Subadditivity and the Araki–Lieb inequality

Let A and B be quantum systems with Hilbert spaces of finite dimensions d_A and d_B. Their joint state is a density operator ρ_AB, positive semidefinite with unit trace, and the reduced states are ρ_A = Tr_B ρ_AB and ρ_B = Tr_A ρ_AB. The von Neumann entropy is

S(ρ) = −Tr ρ ln ρ, with 0 ln 0 = 0,

so entropies are pure numbers in natural units (nats). Write S_A, S_B and S_AB for the entropies of ρ_A, ρ_B and ρ_AB. The claim is

|S_A − S_B| ≤ S_AB ≤ S_A + S_B.   (1)

The right-hand inequality is subadditivity, the left-hand one is the Araki–Lieb inequality.

1. Relative entropy is nonnegative

The support of a density operator is the span of its eigenvectors with nonzero eigenvalue. For density operators ρ and σ with supp ρ contained in supp σ, define

S(ρ‖σ) = Tr ρ ln ρ − Tr ρ ln σ,

where ln σ is taken on supp σ. Take the spectral decompositions ρ = Σ_i p_i |i⟩⟨i| and σ = Σ_j q_j |j⟩⟨j| in orthonormal bases of the whole space, and set w_ij = |⟨i|j⟩|². Completeness of the two bases gives Σ_j w_ij = 1 and Σ_i w_ij = 1. Hence

Tr ρ ln ρ = Σ_i p_i ln p_i = Σ_ij p_i w_ij ln p_i,
Tr ρ ln σ = Σ_ij p_i w_ij ln q_j.

Let Σ′ denote the sum over pairs with p_i > 0 and w_ij > 0. For such a pair q_j > 0, because |i⟩ lies in supp σ and is therefore orthogonal to every |j⟩ with q_j = 0. The other pairs contribute nothing, so

S(ρ‖σ) = Σ′ p_i w_ij ln(p_i/q_j).

The function f(x) = ln x − 1 + 1/x has f′(x) = (x − 1)/x². On x > 0 it thus has its minimum f(1) = 0, reached at x = 1 alone, and ln x ≥ 1 − 1/x. With x = p_i/q_j,

S(ρ‖σ) ≥ Σ′ w_ij (p_i − q_j) = 1 − Σ′ w_ij q_j ≥ 0.   (2)

The last step uses Σ′ w_ij q_j ≤ Σ_ij w_ij q_j = Σ_j q_j = 1.

Equality S(ρ‖σ) = 0 requires q_j = p_i for every pair in Σ′. Each |i⟩ with p_i > 0 is then a combination of eigenvectors of σ with eigenvalue p_i, so σ|i⟩ = p_i|i⟩. These vectors already account for Σ_i p_i = 1, the full trace of σ. Since σ is positive semidefinite, it vanishes on their orthogonal complement, and σ = ρ. Conversely, σ = ρ gives S(ρ‖σ) = 0.

The choice σ = 1/d_A for system A gives S(ρ_A‖1/d_A) = ln d_A − S_A ≥ 0, hence

S_A ≤ ln d_A.   (3)

2. The upper bound

Inequality (2) is now applied to ρ = ρ_AB and σ = ρ_A ⊗ ρ_B. The support condition has to be checked first. Let P_A be the projector onto the kernel of ρ_A. Then

Tr[ρ_AB (P_A ⊗ 1)] = Tr[ρ_A P_A] = 0.

The left side equals Tr[X†X] with X = ρ_AB^(1/2) (P_A ⊗ 1), so X = 0 and ρ_AB (P_A ⊗ 1) = 0. In the same way ρ_AB (1 ⊗ P_B) = 0, with P_B the projector onto the kernel of ρ_B. The kernel of ρ_A ⊗ ρ_B is spanned by the ranges of P_A ⊗ 1 and 1 ⊗ P_B, so ρ_AB annihilates it. Taking orthogonal complements, supp ρ_AB is contained in supp(ρ_A ⊗ ρ_B).

On the support of the product state, its eigenvalues are products of those of ρ_A and ρ_B, and

ln(ρ_A ⊗ ρ_B) = ln ρ_A ⊗ 1 + 1 ⊗ ln ρ_B.

The definition of the partial trace then gives

Tr ρ_AB ln(ρ_A ⊗ ρ_B) = Tr ρ_A ln ρ_A + Tr ρ_B ln ρ_B = −S_A − S_B.

The mutual information I(A:B) = S_A + S_B − S_AB is therefore a relative entropy:

I(A:B) = S(ρ_AB‖ρ_A ⊗ ρ_B) ≥ 0.   (4)

This is the upper bound in (1). By the equality condition of Section 1, it is reached if and only if ρ_AB = ρ_A ⊗ ρ_B.

3. Complementary parts of a pure state

Let |Ψ⟩ = Σ_xy C_xy |x⟩|y⟩ be a normalized pure state of two systems X and Y, written in orthonormal bases. Its reduced density matrices are

ρ_X = C C†,   ρ_Y = (C†C)ᵀ.

If C C†v = λv with λ ≠ 0, then C†v is an eigenvector of C†C with the same eigenvalue. The map v → C†v is injective on this eigenspace, because C†v = 0 would imply λv = 0. Exchanging C and C† gives an injective map in the other direction. The nonzero eigenvalues of C C† and C†C thus agree with their multiplicities. Transposition leaves eigenvalues unchanged, and zero eigenvalues do not contribute to the entropy, so

S_X = S_Y for every pure state of XY.   (5)

4. The lower bound

Write ρ_AB = Σ_k p_k |k⟩⟨k| with p_k > 0 and orthonormal |k⟩. Introduce a reference system R with one orthonormal basis vector |r_k⟩ for each k, and define

|Ψ⟩ = Σ_k √p_k |k⟩ ⊗ |r_k⟩.

Tracing |Ψ⟩⟨Ψ| over R leaves the terms with equal k and returns ρ_AB. The state |Ψ⟩ is a purification of ρ_AB. Applying (5) to the three ways of splitting ABR into two parts gives

S_R = S_AB,   S_AR = S_B,   S_BR = S_A.

Subadditivity holds for any pair of finite-dimensional systems. For the pair A, R it reads S_AR ≤ S_A + S_R, which becomes

S_B ≤ S_A + S_AB.

For the pair B, R it reads S_BR ≤ S_B + S_R, which becomes

S_A ≤ S_B + S_AB.

Together these give S_AB ≥ |S_A − S_B|, and (1) is proved.

5. Consequences

Insert S_AB ≥ S_A − S_B into the definition of I(A:B). The result is I(A:B) ≤ 2S_B. Insert S_AB ≥ S_B − S_A instead, and the result is I(A:B) ≤ 2S_A. Hence

0 ≤ I(A:B) ≤ 2 min(S_A, S_B).   (6)

The conditional entropy is defined as S(A|B) = S_AB − S_B. The inequality S_AB ≥ S_B − S_A and the bound (3) give

S(A|B) ≥ −S_A ≥ −ln d_A.   (7)

If d_B ≥ d_A, the value −ln d_A is attained. Take the pure state d_A^(−1/2) Σ_a |a⟩|a⟩, summed over d_A orthonormal pairs. It has S_AB = 0 and S_B = ln d_A.

A negative S(A|B) excludes a classical joint distribution in the following sense. Suppose ρ_AB is diagonal in a product basis |a⟩|b⟩, with probabilities P_ab. The reduced state of B has probabilities P_b = Σ_a P_ab ≥ P_ab, so

S(A|B) = −Σ_ab P_ab ln(P_ab/P_b) ≥ 0,

where the sum runs over P_ab > 0. A state with S(A|B) < 0 is therefore diagonal in no product basis.

6. Illustration: donor electron and nucleus at low field

Consider a model of a phosphorus donor in silicon. System A is the electron spin and system B the ³¹P nuclear spin, both treated as spins 1/2. The field B₀ points along z. The Hamiltonian contains an isotropic hyperfine coupling of energy a and the electron Zeeman energy b = gμ_B B₀; the nuclear Zeeman term is set to zero as a premise of the model:

H = (a/4) σ_A·σ_B + (b/2) σ_Az.

Here σ_A and σ_B are the vectors of Pauli matrices. The assumed parameters are a/h = 120 MHz and g = 2. The conditions are B₀ = 1 mT and T = 1 mK, and the spins are in the thermal state ρ_AB = e^(−βH)/Z with β = 1/(k_B T). The Zeeman energy is b/h = 28.0 MHz, smaller than a/h, which defines low field here.

The states ↑↑ and ↓↓ (electron first) are eigenstates with energies a/4 + b/2 and a/4 − b/2. In the basis ↑↓, ↓↑ the Hamiltonian is

−a/4 + (b τ_z + a τ_x)/2,

with Pauli matrices τ. Since (b τ_z + a τ_x)² = Ω² with Ω = √(a² + b²), the remaining energies are −a/4 ± Ω/2. The same identity gives the exponential of this block:

e^(βa/4) [cosh(βΩ/2) − ((b τ_z + a τ_x)/Ω) sinh(βΩ/2)].

Adding the traces of all blocks,

Z = 2e^(−βa/4) cosh(βb/2) + 2e^(βa/4) cosh(βΩ/2).

The off-diagonal elements of ρ_AB connect ↑↓ with ↓↑, where both spins differ, so they drop out of both partial traces. The reduced states are diagonal, with eigenvalues (1 ± m_A)/2 and (1 ± m_B)/2, where m_A = ⟨σ_Az⟩ and m_B = ⟨σ_Bz⟩:

m_A = −(2/Z) [e^(−βa/4) sinh(βb/2) + e^(βa/4) (b/Ω) sinh(βΩ/2)],
m_B = −(2/Z) [e^(−βa/4) sinh(βb/2) − e^(βa/4) (b/Ω) sinh(βΩ/2)].

The numbers are m_A = -0.2285 and m_B = 0.2202. The lowest level, at −a/4 − Ω/2, has the population 0.9902. The entropies follow from the eigenvalues of the three density operators:

S_A = 0.66680
S_B = 0.66871
S_AB = 0.06452

The two bounds in (1) read

0.00191 ≤ 0.06452 ≤ 1.33552.

The mutual information is I(A:B) = 1.27100, below its bound 2 min(S_A, S_B) = 1.33361. The conditional entropy is S(A|B) = -0.60420, which is negative and lies above −ln 2 = -0.69315. In this model the thermal state of electron and nucleus is thus diagonal in no product basis.

The two bounds on S_AB lie far apart at low field and nearly meet at the highest fields shown, with S_AB enclosed between them throughout. The curves show S_A + S_B, S_AB and |S_A − S_B| against B₀ in the same model, with T = 1 mK, a/h = 120 MHz and g = 2 held fixed. The vertical line at 4.29 mT marks b = a, the upper end of the low-field range.

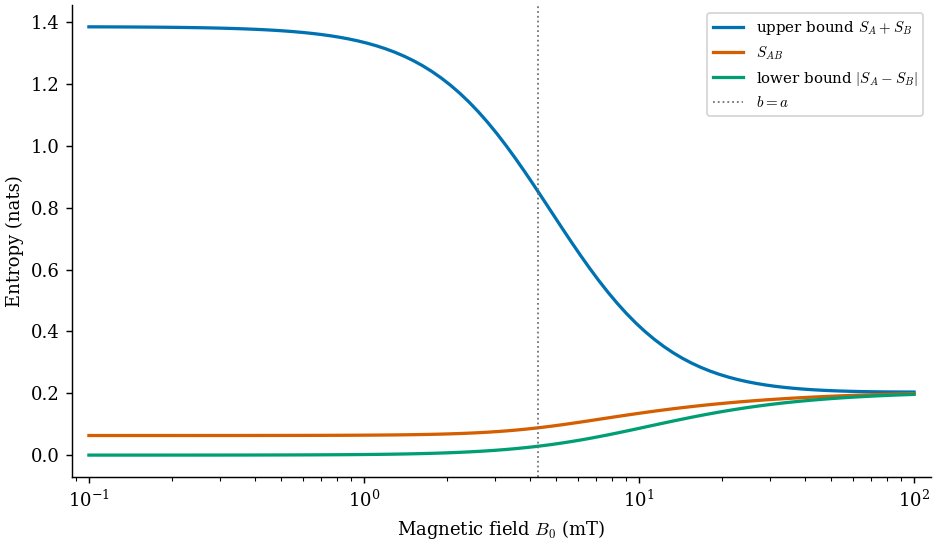

